LONDON GAUGE, RIGIDITY AND THE TRANSVERSE KERNEL: COMMENTS IN THE MARGIN, WORKED FOR A CONDENSED CHARGED BOSE GAS

1. On "the current is −(nq²/M)A": what is being assumed?

Take N spinless bosons of charge q and mass M in a connected body of volume V, with mean density n = N/V and a uniform, fixed background that neutralises the charge. SI units are used. With momenta P_i and positions r_i the Hamiltonian is

H(A) = Σ_i (P_i − qA(r_i))²/2M + U,

where U depends on positions alone. In the Schafroth model U = 0: the bosons form an ideal gas, and their currents act on each other through the average field. A therefore means the total vector potential, including the part made by the gas itself. The scalar potential is zero, and all responses are taken to first order in A.

The current density operator is J = −δH/δA. It has two parts:

J = j − (q²/M) n̂ A.

Here j is the paramagnetic current, which does not contain A, and n̂ is the density operator. To first order n̂ may be replaced in the second term by its unperturbed average n. The first term still needs the change which A makes in the state. The short formula J = −(nq²/M)A says that this change contributes no current. That is a claim about the state, and it depends on the gauge in which A is written.

2. On "choose div A = 0 and A_n = 0": can one, and is A then fixed?

Let A' be any static potential of the given field B in a bounded body with a smooth surface. Put A = A' − ∇θ and demand

∇²θ = div A' in the body, ∂θ/∂n = A'_n on its surface.

This Neumann problem has a solution if the volume integral of the source equals the surface integral of the boundary value. The divergence theorem applied to A' gives that equality. Hence a potential with div A = 0 and A_n = 0, the London gauge, exists.

For uniqueness, let D be the difference of two such potentials of the same B. Then curl D = 0. In a simply connected body this implies D = ∇η with a single-valued η, and η obeys ∇²η = 0 with ∂η/∂n = 0. Green's identity gives

∫|∇η|² dV = ∮ η (∂η/∂n) dS − ∫ η ∇²η dV = 0,

so D = 0. In a simply connected body B fixes the London potential completely.

The word "simply" matters. In a ring between two coaxial cylinders, take A = Φ/(2πρ) along the azimuth, where ρ is the distance from the axis. In the material its curl and divergence vanish, and so does its normal component, yet A ≠ 0. There B inside the material does not determine A, and the flux Φ through the hole is a further datum.

3. On "the ground state is rigid": for the ideal Bose gas this can be proved.

At zero temperature all N bosons occupy the orbital φ which minimises

E[φ] = (1/2M) ∫ |(−iħ∇ − qA)φ|² dV.

Let the orbital be free at the surface. The minimum then brings the natural boundary condition that the normal component of (−iħ∇ − qA)φ vanishes, so that no current crosses the surface. For A = 0 the lowest orbital is the constant φ₀ = V^(−1/2), with energy zero. It is not degenerate, because zero energy requires ∇φ = 0 throughout a connected body.

Let φ_m be an excited orbital. The part of the energy form linear in A couples it to φ₀ by

W_m = −(q/2M) ∫ [(−iħ∇φ_m)*·A φ₀ + φ_m* A·(−iħ∇φ₀)] dV.

The second term is zero since φ₀ is constant. In the first, integrate by parts:

W_m = −(iħqφ₀/2M) [∮ φ_m* A_n dS − ∫ φ_m* div A dV] = 0.

Each of the two gauge conditions removes one of the two terms. All first-order admixtures W_m/ε_m, with ε_m the excitation energy, vanish. The orbital stays constant, its paramagnetic current stays zero, and

J = −(nq²/M) A (T = 0, London gauge).

This current obeys div J = 0 and J_n = 0, as a steady current in an isolated body must. Its curl is the gauge-independent statement curl J = −(nq²/M)B.

4. On using some other gauge after all.

Let A' = A + ∇θ, with A in the London gauge. The product rule gives

(−iħ∇ − qA − q∇θ) e^(iqθ/ħ) φ = e^(iqθ/ħ) (−iħ∇ − qA) φ.

The ground orbital for A' is thus e^(iqθ/ħ)φ₀. It is not the unperturbed one: its phase has followed θ. The current is

J = −(nq²/M)(A' − ∇θ),

which is the same current as before. "Rigid" therefore means that the orbital does not respond to the part of A which carries B. The part which is a pure gradient does change the phase, and this change cancels the gradient from the current.

5. On the general kernel and its two components.

Now take a large homogeneous, isotropic system with periodic boundaries and a static potential A(r) = A e^(ik·r) with k ≠ 0. Real potentials follow by superposition. Define the paramagnetic response χ by ⟨j_a⟩ = Σ_b χ_ab A_b, where a and b label Cartesian components. With μ₀J = −KA one has

K_ab(k) = μ₀ [(nq²/M) δ_ab − χ_ab(k)].

Isotropy leaves one number for A along k, marked L, and one for A perpendicular to k, marked T:

K_L = μ₀(nq²/M − χ_L), K_T = μ₀(nq²/M − χ_T).

At zero temperature first-order perturbation theory supplies χ. Let u be the unit vector along A, let j_u(k) = ∫ e^(−ik·r) j·u dV, and let |m⟩ be the excited states of energy E_m above a non-degenerate ground state |0⟩ of energy E₀. The perturbation is −A j_u(k)†, and it mixes both the ket and the bra. Hence

χ_u(k) = (1/V) Σ_m [|⟨m|j_u(k)†|0⟩|² + |⟨m|j_u(k)|0⟩|²]/(E_m − E₀).

Every term is non-negative. The paramagnetic current can thus reduce the diamagnetic term nq²/M, but cannot add to it.

6. On "gauge invariance forces K_L = 0": at which frequency?

A static longitudinal A is a gradient, A = ∇θ. With U_θ = exp[(iq/ħ) Σ_i θ(r_i)] the identity of comment 4 gives H(∇θ) = U_θ H(0) U_θ†. The equilibrium state and the current operator are transformed by the same U_θ. The average current is therefore that of the state without A, which is zero:

K_L(k, ω = 0) = 0, so χ_L(k, ω = 0) = nq²/M for each k ≠ 0.

The proof uses no condensate and no particular temperature. It does use ω = 0. If θ depends on time, a gauge change needs a scalar potential −∂θ/∂t as well. Without it A = ∇θ produces the electric field −∂A/∂t, and a current may flow.

7. On how one condensate can be rigid to A_T and yield to A_L.

Apply comment 5 to the ideal gas at T = 0. The current operator moves one boson between the wave vectors 0 and ±k. Its matrix element is √N (qħ/M) times the component along u of the mean of the two wave vectors, which is ±k/2.

For u perpendicular to k this component is zero. Hence χ_T(k) = 0 for every k, and K_T = μ₀nq²/M.

For u along k the squared matrix element is N(qħk/2M)², and the excitation energy is ħ²k²/2M. The two terms add up to

χ_L = (2/V) · N (qħk/2M)² / (ħ²k²/2M) = nq²/M,

in agreement with comment 6. The longitudinal matrix element vanishes as k → 0, but the energy denominator vanishes as its square. The excitation spectrum has no gap here, so the rigidity comes from the vanishing transverse matrix element and needs no gap.

8. On why K_T(k → 0) is the Meissner effect.

With an external transverse current J_ext, Maxwell's static equation curl curl A = μ₀(J + J_ext) becomes k²A = −K_T A + μ₀J_ext, or

A = μ₀J_ext/(k² + K_T(k)).

If K_T = ck² at small k, with c a positive constant, the denominator is (1 + c)k². The medium then has a relative permeability 1/(1 + c), and a uniform field penetrates it. If instead K_T tends to a positive constant, call it 1/λ². When K_T is replaced by this limit, a half-space x > 0 with A parallel to its surface obeys A'' = A/λ². The solution bounded at large x gives B(x) = B(0) e^(−x/λ). The criterion is therefore

K_T(k → 0, ω = 0) = 1/λ² > 0.

Define the superfluid density n_s by 1/λ² = μ₀n_s q²/M. Since χ_L = nq²/M by comment 6,

n_s q²/M = lim (k → 0) [χ_L(k, 0) − χ_T(k, 0)].

The diamagnetic term has dropped out. What remains is the difference between the responses to a pure gauge and to a magnetic field.

9. On the order of the limits.

Set k = 0 first and keep ω ≠ 0. In the ideal gas the total paramagnetic current is (q/M) times the total momentum. It commutes with H(0), and so does the perturbation −A(t)·∫j dV. An equilibrium state, being a function of H(0) and N, is then left unchanged, and ⟨j⟩ stays zero. Thus

K(k = 0, ω) = μ₀nq²/M

at any temperature, condensed or not. This expresses free acceleration by an electric field. The Meissner effect requires ω = 0 first and k → 0 afterwards, and the next comment shows that the two orders differ.

10. On finite temperature: the transverse response in closed form.

Let β = 1/k_BT, ε_p = ħ²p²/2M and λ_T = (2πħ²β/M)^(1/2). Below the condensation temperature T_c the chemical potential is zero in the limit of large volume. A density n₀ sits at p = 0, and the other states have the occupation

1/(e^(βε) − 1) = Σ_j e^(−jβε), j = 1, 2, 3, …

Integration over p gives the thermal density n' = ζ(3/2)/λ_T³, where ζ is the zeta function. Setting n' = n defines T_c, and since n' grows as T^(3/2),

n₀/n = 1 − (T/T_c)^(3/2).

Let k point along z and A along x. The condensate adds nothing to χ_T, by comment 7. For the thermal bosons the one-body density matrix is Σ_j exp[−jβ(h₀ + h₁)], with h₀ the free one-particle Hamiltonian and h₁ = −(q/M) A·P. A first-order shift of the chemical potential is excluded: it would be a scalar linear in a vector potential of wave vector k ≠ 0, which translation invariance forbids. Expand each exponential to first order in h₁:

−jβ ∫₀¹ ds e^(−(1−s)jβh₀) h₁ e^(−sjβh₀).

Between the plane waves p + k/2 and p − k/2 the element of h₁ is −(qħp_x/M)A. The current operator contributes another factor qħp_x/M, so

χ_T = (q²ħ²β/M²) Σ_j j ∫₀¹ ds ∫ d³p/(2π)³ p_x² exp{−(jβħ²/2M)[(1−s)(p + k/2)² + s(p − k/2)²]}.

Complete the square in the bracket:

(1−s)(p + k/2)² + s(p − k/2)² = (p + (1−2s)k/2)² + s(1−s)k².

The shift of p is along z and leaves p_x alone. Since βħ²/2M = λ_T²/4π, the remaining integral is

∫ d³p/(2π)³ p_x² exp(−jλ_T²p²/4π) = 2π/(λ_T⁵ j^(5/2)).

With ħ²β/M = λ_T²/2π all prefactors combine to q²/(Mλ_T³ j^(3/2)). Using Li_a(w) = Σ_j w^j/j^a,

χ_T(k) = (q²/Mλ_T³) F(y), F(y) = ∫₀¹ ds Li_{3/2}(e^(−y s(1−s))), y = λ_T²k²/4π.

Inserting this and n = n₀ + ζ(3/2)/λ_T³ into K_T gives

K_T(k) = (μ₀q²/M) {n₀ + [ζ(3/2) − F(y)]/λ_T³}.

The series Σ_j j^(−3/2) converges, so the limit k → 0 may be taken term by term. It gives F(0) = ζ(3/2). The thermal bosons cancel their own share of the diamagnetic term, and

1/λ² = μ₀n₀q²/M, n_s = n₀.

In the static limit n₀ appears, where comment 9 had n.

11. On the approach to k = 0, and on the gas without a condensate.

For small w > 0 the difference ζ(3/2) − Li_{3/2}(e^(−w)) = Σ_j j^(−3/2)(1 − e^(−jw)) becomes, with t = jw, √w times the integral ∫₀^∞ t^(−3/2)(1 − e^(−t)) dt. Integration by parts gives 2Γ(1/2) = 2√π for that integral. With w = y s(1−s) and ∫₀¹ √(s(1−s)) ds = π/8, the leading terms are

K_T(k) = (μ₀q²/M)[n₀ + πk/(8λ_T²) + …], k = |k|.

The first correction is linear in k. At T_c, where n₀ = 0, K_T vanishes as k → 0 and the criterion of comment 8 fails.

Above T_c let the fugacity be w < 1. The same derivation holds with an extra factor w^j in each term of the series, and n = Li_{3/2}(w)/λ_T³. Since the derivative of Li_{3/2}(we^(−v)) with respect to v is −Li_{1/2}(we^(−v)), and ∫₀¹ s(1−s) ds = 1/6,

K_T(k) = μ₀q² Li_{1/2}(w) k²/(24πMλ_T) + …

This is the form ck² of comment 8: a diamagnet without a Meissner effect.

12. On the sizes: one condensed gas in numbers.

Take a model gas of bosons with assumed charge 2e, assumed mass 2m_e and assumed density 10¹⁸ cm⁻³, at T = 10 K. All results below belong to this model.

The thermal wavelength is λ_T = 16.7 nm, and the condensation temperature is T_c = 14.6 K, so the gas is condensed. The thermal density is n' = 5.64 × 10¹⁷ cm⁻³, which leaves the condensate fraction n₀/n = 0.436.

The static transverse limit gives

λ = [M/(μ₀n₀q²)]^(1/2) = 5.69 μm.

At T = 0, where n₀ = n, the same formula gives 3.76 μm. That shorter length is also K^(−1/2) at 10 K if k = 0 is set first at finite frequency, as in comment 9.

To test the replacement of K_T(k) by its limit, evaluate the full expression of comment 10 at k = 1/λ. It exceeds K_T(0) by 0.0570 per cent. At this wave vector the kernel is constant to better than one per cent, and the model gas screens a static magnetic field over the length λ set by its condensate density n₀.

The wave number k is varied in the plot of the static kernel K_T(k), in units of μ₀nq²/M, with T = 10 K and n = 10¹⁸ cm⁻³ held fixed. The full kernel starts at the condensate fraction n₀/n and rises, at first along the linear law of comment 11 and then below it. Over the range shown it stays below the value 1, which holds when k = 0 is set first at finite frequency.

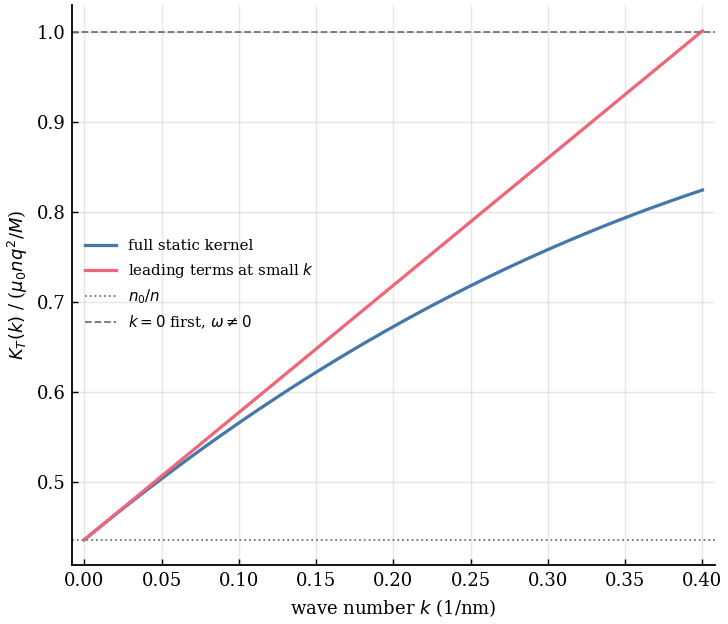

